\section*{Margin comments on the short critical area of two parallel wires}

\noindent The line under comment reads: two parallel wires with facing length $L$ and edge-to-edge spacing $s\ge x_0$, exposed to circular defects with density $x_0^2/x^3$ above $x_0$, have the average short critical area
\begin{equation}
\bar A=\frac{L x_0^2}{2s},
\label{eq:main}
\end{equation}
whatever the widths of the wires, when end effects are neglected.

Conventions: a defect is a conducting disc of \emph{diameter} $x$ lying in the plane of the wires. It shorts the pair when it touches both wires. The critical area $A(x)$ is the area of the set of disc centres for which this happens. Centres fall with uniform expected density, and the diameter of a disc is independent of its position.

\subsection*{Comment 1. On ``density $x_0^2/x^3$ above $x_0$''}

\paragraph{Problem.} Let the diameters have the density
\begin{equation}
f(x)=\begin{cases} x/x_0^2, & 0<x\le x_0,\\[2pt] x_0^2/x^3, & x>x_0.\end{cases}
\label{eq:f}
\end{equation}
Show that $f$ is normalised, find the fraction of discs wider than $t\ge x_0$, and say which defect density must multiply $\bar A$.

\paragraph{Solution.} The two branches contribute
\begin{equation}
\int_0^{x_0}\frac{x}{x_0^2}\,dx=\frac12,\qquad
\int_{x_0}^{\infty}\frac{x_0^2}{x^3}\,dx=\frac12 ,
\end{equation}
so the total is 1. The upper branch alone is therefore not a normalised density: it carries half of all discs. For $t\ge x_0$ the fraction wider than $t$ is
\begin{equation}
P(t)=\int_t^\infty \frac{x_0^2}{x^3}\,dx=\frac{x_0^2}{2t^2}.
\label{eq:tail}
\end{equation}

Let $D_0$ be the expected number of discs of all diameters per unit area. Discs with diameters between $x$ and $x+dx$ have the expected density $D_0 f(x)\,dx$, and those that short the pair have their centres in an area $A(x)$. Summing over diameters gives the expected number of shorting discs,
\begin{equation}
\lambda=D_0\bar A,\qquad \bar A=\int_0^\infty A(x)f(x)\,dx .
\label{eq:lambda}
\end{equation}
The partner of $\bar A$ is thus the density of \emph{all} discs, including those below $x_0$.

Suppose instead that an inspection counts the discs above $x_0$ alone. Their density is $D_0/2$, and their normalised diameter density is $2x_0^2/x^3$. For $s\ge x_0$ the average area then doubles while the count halves, and $\lambda$ stays the same. Mixing the two conventions puts an error of a factor 2 into $\lambda$.

\subsection*{Comment 2. On ``independent of wire width''}

\paragraph{Problem.} Wire 1 fills $-w_1\le y\le 0$ and wire 2 fills $s\le y\le s+w_2$, both for $0\le z\le L$. Find the critical area from centres with $0\le z\le L$. Pay attention to discs so wide that they cover both wires completely.

\paragraph{Solution.} Fix the centre $(y,z)$. If the disc contains a point $(y',z')$ of a wire, then $|y'-y|\le x/2$, so it also contains the point $(y',z)$ of the same wire. It is therefore enough to examine the row through the centre, where the disc covers the interval from $y-x/2$ to $y+x/2$. This interval meets wire 1 if and only if
\begin{equation}
y-\tfrac{x}{2}\le 0\quad\text{and}\quad y+\tfrac{x}{2}\ge -w_1 ,
\label{eq:w1}
\end{equation}
and it meets wire 2 if and only if
\begin{equation}
y+\tfrac{x}{2}\ge s\quad\text{and}\quad y-\tfrac{x}{2}\le s+w_2 .
\label{eq:w2}
\end{equation}
The first condition of each pair refers to an inner edge, the second to an outer edge. Once both inner conditions hold, the outer ones follow: $y+x/2\ge s>-w_1$ and $y-x/2\le 0<s+w_2$. What remains is
\begin{equation}
s-\tfrac{x}{2}\le y\le \tfrac{x}{2}.
\end{equation}
This band has width $x-s$ for $x\ge s$ and is empty for $x<s$. Hence
\begin{equation}
A(x)=\begin{cases}0,& x<s,\\ L(x-s),& x\ge s.\end{cases}
\label{eq:A}
\end{equation}

No width appears, and no upper limit on the band appears either. A disc wider than $2(s+w_2)$ can have its centre beyond the outer edge of wire 2 and still touch both. Stopping the growth of $A(x)$ when the band reaches the outer edges would discard such discs, and it would bring the widths back into the result.

The argument also shows what further wires of a bus do to this pair: nothing. Whether a disc touches wires 1 and 2 does not depend on what else it touches.

\subsection*{Comment 3. On the factor one half}

\paragraph{Problem.} Average \eqref{eq:A} over \eqref{eq:f} for $s\ge x_0$. Explain the factor $1/2$ without the antiderivative of the product, and find what happens if $x$ is read as a radius.

\paragraph{Solution.} Since $s\ge x_0$, every diameter that contributes lies on the upper branch:
\begin{equation}
\bar A=L x_0^2\int_s^\infty\left(\frac{1}{x^2}-\frac{s}{x^3}\right)dx
=L x_0^2\left(\frac1s-\frac{1}{2s}\right)=\frac{L x_0^2}{2s}.
\label{eq:avg}
\end{equation}
This is \eqref{eq:main}.

For the second route, write the band width as $x-s=\int_s^x dt$ and exchange the order of integration, which is allowed because the integrand is not negative:
\begin{equation}
\bar A=L\int_s^\infty P(t)\,dt=L\int_s^\infty\frac{x_0^2}{2t^2}\,dt=\frac{L x_0^2}{2s}.
\label{eq:layer}
\end{equation}
The $1/2$ is the one in the tail fraction \eqref{eq:tail}.

A useful reading follows from dividing by $P(s)=x_0^2/(2s^2)$:
\begin{equation}
\bar A = (Ls)\,P(s).
\label{eq:reading}
\end{equation}
The average critical area is the area of the gap times the fraction of discs wider than the gap. Equivalently, among discs wider than $s$, the mean excess $x-s$ equals $s$ itself.

Now let $x$ be a radius with the same density \eqref{eq:f}. The band width becomes $2x-s$, the threshold becomes $x=s/2$, and for $s\ge 2x_0$
\begin{equation}
\bar A_{\rm radius}=L x_0^2\int_{s/2}^{\infty}\frac{2x-s}{x^3}\,dx=\frac{2L x_0^2}{s}.
\end{equation}
This is four times \eqref{eq:main}. The word ``diameter'' therefore belongs to the statement of the result.

\subsection*{Comment 4. On the condition $s\ge x_0$}

\paragraph{Problem.} Find $\bar A$ for $0<s<x_0$ with the full density \eqref{eq:f}, and determine the sign of the error made by using \eqref{eq:main} there.

\paragraph{Solution.} Both branches now contribute:
\begin{equation}
\frac{\bar A}{L}=\int_s^{x_0}(x-s)\frac{x}{x_0^2}\,dx+\int_{x_0}^\infty (x-s)\frac{x_0^2}{x^3}\,dx .
\end{equation}
The first integral is $x_0/3-s/2+s^3/(6x_0^2)$ and the second is $x_0-s/2$. Their sum gives
\begin{equation}
\frac{\bar A}{L}=\frac{4x_0}{3}-s+\frac{s^3}{6x_0^2},\qquad 0<s<x_0 .
\label{eq:small}
\end{equation}
As $s\to0$ this tends to $4x_0/3$, which is the mean diameter, whereas \eqref{eq:main} diverges.

Let $g(s)=x_0^2/(2s)$ minus the right side of \eqref{eq:small}. At $s=x_0$ both expressions equal $x_0/2$ and both have slope $-1/2$, so $g(x_0)=g'(x_0)=0$. Moreover,
\begin{equation}
g''(s)=\frac{x_0^2}{s^3}-\frac{s}{x_0^2}>0\qquad\text{for } 0<s<x_0 .
\end{equation}
Hence $g>0$ below $x_0$: formula \eqref{eq:main}, carried below its range, overestimates the critical area. The two expressions join at $s=x_0$ without a step or a kink.

Formula \eqref{eq:main} is compared with the average over the full density \eqref{eq:f} as the spacing varies, with $s$ in units of $x_0$ and $\bar A$ in units of $Lx_0$, so that no other parameter remains. The curves coincide for $s\ge x_0$ and separate gradually below it: at $s=x_0/2$ the formula is too large by 17 \%, and the excess grows as the gap narrows.

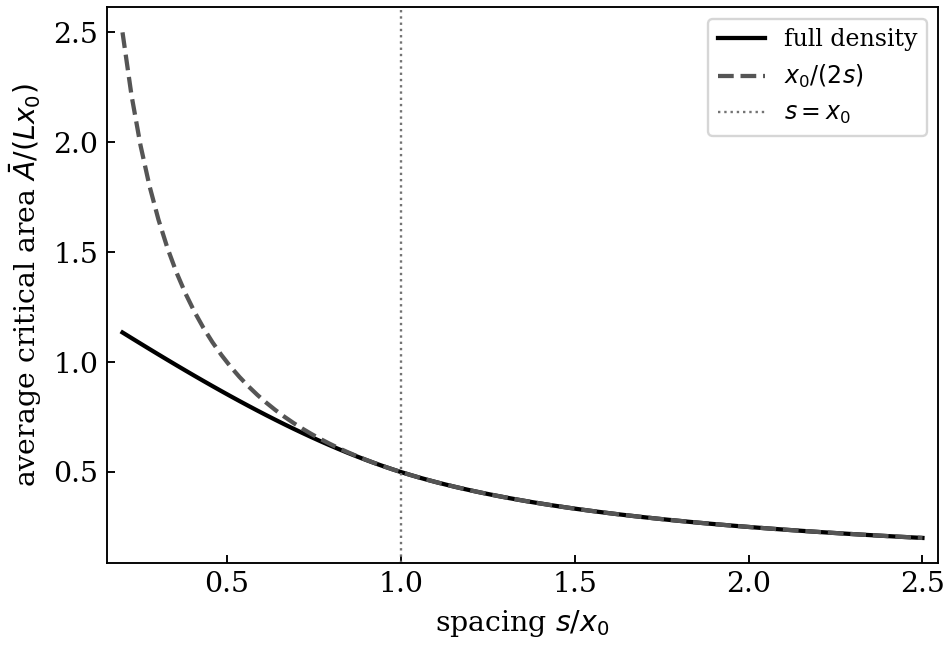

\subsection*{Comment 5. On the upper limit ``infinity''}

\paragraph{Problem.} Remove all discs with diameters above some $X>s$, leaving the density of the others unchanged. Find the new average, and the diameter below which half of $\bar A$ arises.

\paragraph{Solution.} With the upper limit $X$ the integral in \eqref{eq:avg} becomes
\begin{equation}
\bar A_X=L x_0^2\left(\frac{1}{2s}-\frac1X+\frac{s}{2X^2}\right)
=\frac{L x_0^2}{2s}\left(1-\frac sX\right)^2 .
\label{eq:cut}
\end{equation}
The factor $(1-s/X)^2$ is the share of $\bar A$ that comes from diameters up to $X$. It equals $1/2$ at
\begin{equation}
X_{1/2}=\frac{s}{1-1/\sqrt2}=(2+\sqrt2)\,s .
\end{equation}
The integrand $(x-s)/x^3$ has the derivative $(3s-2x)/x^4$ and so peaks at $x=3s/2$. The peak lies close above the gap, but half of the critical area belongs to discs more than three times as wide as the gap. To lowest order in $s/X$, the cut lowers the average by the fraction $2s/X$.

\subsection*{Comment 6. On ``when end effects are neglected''}

\paragraph{Problem.} Both wires end at $z=0$ and at $z=L$. Add the discs whose centres lie beyond the ends. Does the wire width enter now, and does the average stay finite?

\paragraph{Solution.} Put the centre a distance $\zeta$ beyond one end, with $\zeta<x/2$. Of all rows that contain wire, the end row is nearest to the centre, so the disc covers its longest interval there, with half-length $\rho=\sqrt{x^2/4-\zeta^2}$. The intervals in deeper rows lie within the same range of $y$. The argument of Comment 2 therefore applies with $x$ replaced by $2\rho$, and the band has width $2\rho-s$. The widths $w_1$ and $w_2$ drop out here as well.

The band closes at $\zeta_m=\tfrac12\sqrt{x^2-s^2}$. Both ends together add
\begin{equation}
E(x)=2\int_0^{\zeta_m}(2\rho-s)\,d\zeta
=\frac{x^2}{2}\arccos\frac sx-\frac s2\sqrt{x^2-s^2},\qquad x\ge s.
\label{eq:E}
\end{equation}

For the average take $s\ge x_0$, keep the largest diameter $X$, and set $u=x/s$ and $U=X/s$:
\begin{equation}
\bar E_X=x_0^2\,G(U),\qquad
G(U)=\frac12\int_1^U\left(\frac{\arccos(1/u)}{u}-\frac{\sqrt{u^2-1}}{u^3}\right)du .
\label{eq:G}
\end{equation}
The substitution $u=1/\cos\theta$ turns the integrand into $\theta\tan\theta-\sin^2\theta$. With $\Theta=\arccos(1/U)$, integration by parts of the first term yields
\begin{equation}
G(U)=\frac12\left[\Theta\ln U+\int_0^\Theta\ln\cos\theta\,d\theta-\frac\Theta2+\frac{\sin2\Theta}{4}\right].
\label{eq:Gclosed}
\end{equation}
As $U\to\infty$, $\Theta\to\pi/2$ and $(\pi/2-\Theta)\ln U\to0$, while the remaining integral tends to $-(\pi/2)\ln2$. Hence
\begin{equation}
G(U)-\frac\pi4\left(\ln\frac U2-\frac12\right)\to0 .
\label{eq:Gas}
\end{equation}

The end contribution grows without bound as $X\to\infty$, for any finite $L$. With the density $x_0^2/x^3$ continued to infinity, the average over \emph{all} centres is infinite. ``Neglecting end effects'' is thus a definite instruction: count the centres with $0\le z\le L$. Its justification needs a largest diameter. At fixed $X$ the ratio
\begin{equation}
\frac{\bar E_X}{\bar A_X}=\frac{2s\,G(X/s)}{L\,(1-s/X)^2}
\label{eq:ratio}
\end{equation}
falls as $1/L$, so long lines suppress the ends.

\subsection*{Comment 7. On using the result: two Al bus lines}

\paragraph{Problem.} Two neighbouring Al bus lines face each other over 1 mm at a spacing of 0.8 $\mu$m. The model assumes $x_0=$ 0.2 $\mu$m, a density $D_0=$ 0.5 cm$^{-2}$ of discs of all diameters, and $M=$ 10000 such neighbouring pairs on a chip. Find the average critical area, a bound on the probability that a single disc shorts some pair, and the spacing that brings the expected count of shorts down to 0.001. Then check the neglect of ends with an assumed largest diameter $X=$ 50 $\mu$m.

\paragraph{Solution.} The condition $s\ge x_0$ holds, so \eqref{eq:main} applies. Of the lines, their length and spacing enter; their width does not. The result is
\begin{equation*}
\bar A=\frac{L x_0^2}{2s},\quad\text{that is, }\bar A=\text{25}\ \mu\mathrm{m}^2 .
\end{equation*}
The reading \eqref{eq:reading} gives the same value in two factors: the gap has an area of 800 $\mu$m$^2$, and 3.12 \% of the discs are wider than the gap.

\emph{Expected count.} Each pair contributes $D_0\bar A$, and expectations add even when one disc shorts several pairs. Counting each shorted pair once per disc, the chip has the expected count
\begin{equation}
N=M D_0\,\frac{L x_0^2}{2s},
\label{eq:N}
\end{equation}
which equals 0.00125. By Markov's inequality the probability of at least one such short does not exceed $N$, so these shorts cost at most 0.125 \% of the chips in the model. This bound needs neither a Poisson law nor independence between pairs.

\emph{Spacing for a target.} Solving \eqref{eq:N} for the spacing at a target count $N_t$ gives
\begin{equation}
s_t=\frac{M D_0 L x_0^2}{2N_t}.
\end{equation}
For the target above, $s_t$ is 1 $\mu$m. It exceeds $x_0$, so the formula remains within its range.

\emph{Ends and largest diameter.} With discs above $X$ removed, \eqref{eq:cut} gives 24.2 $\mu$m$^2$ from centres alongside the lines. The two ends add $x_0^2G(X/s)$, which is 0.0931 $\mu$m$^2$. The sum lies below the value from \eqref{eq:main} by 2.8 \%. In this model the removal of wide discs outweighs the ends.

The two corrections have opposite signs, and they cancel at the length
\begin{equation}
L_*=\frac{2s\,G(X/s)}{1-(1-s/X)^2},
\end{equation}
here 117 $\mu$m. Pairs longer than $L_*$, such as the present one, have less critical area than \eqref{eq:main} states; shorter pairs with the same $s$ and $X$ have more.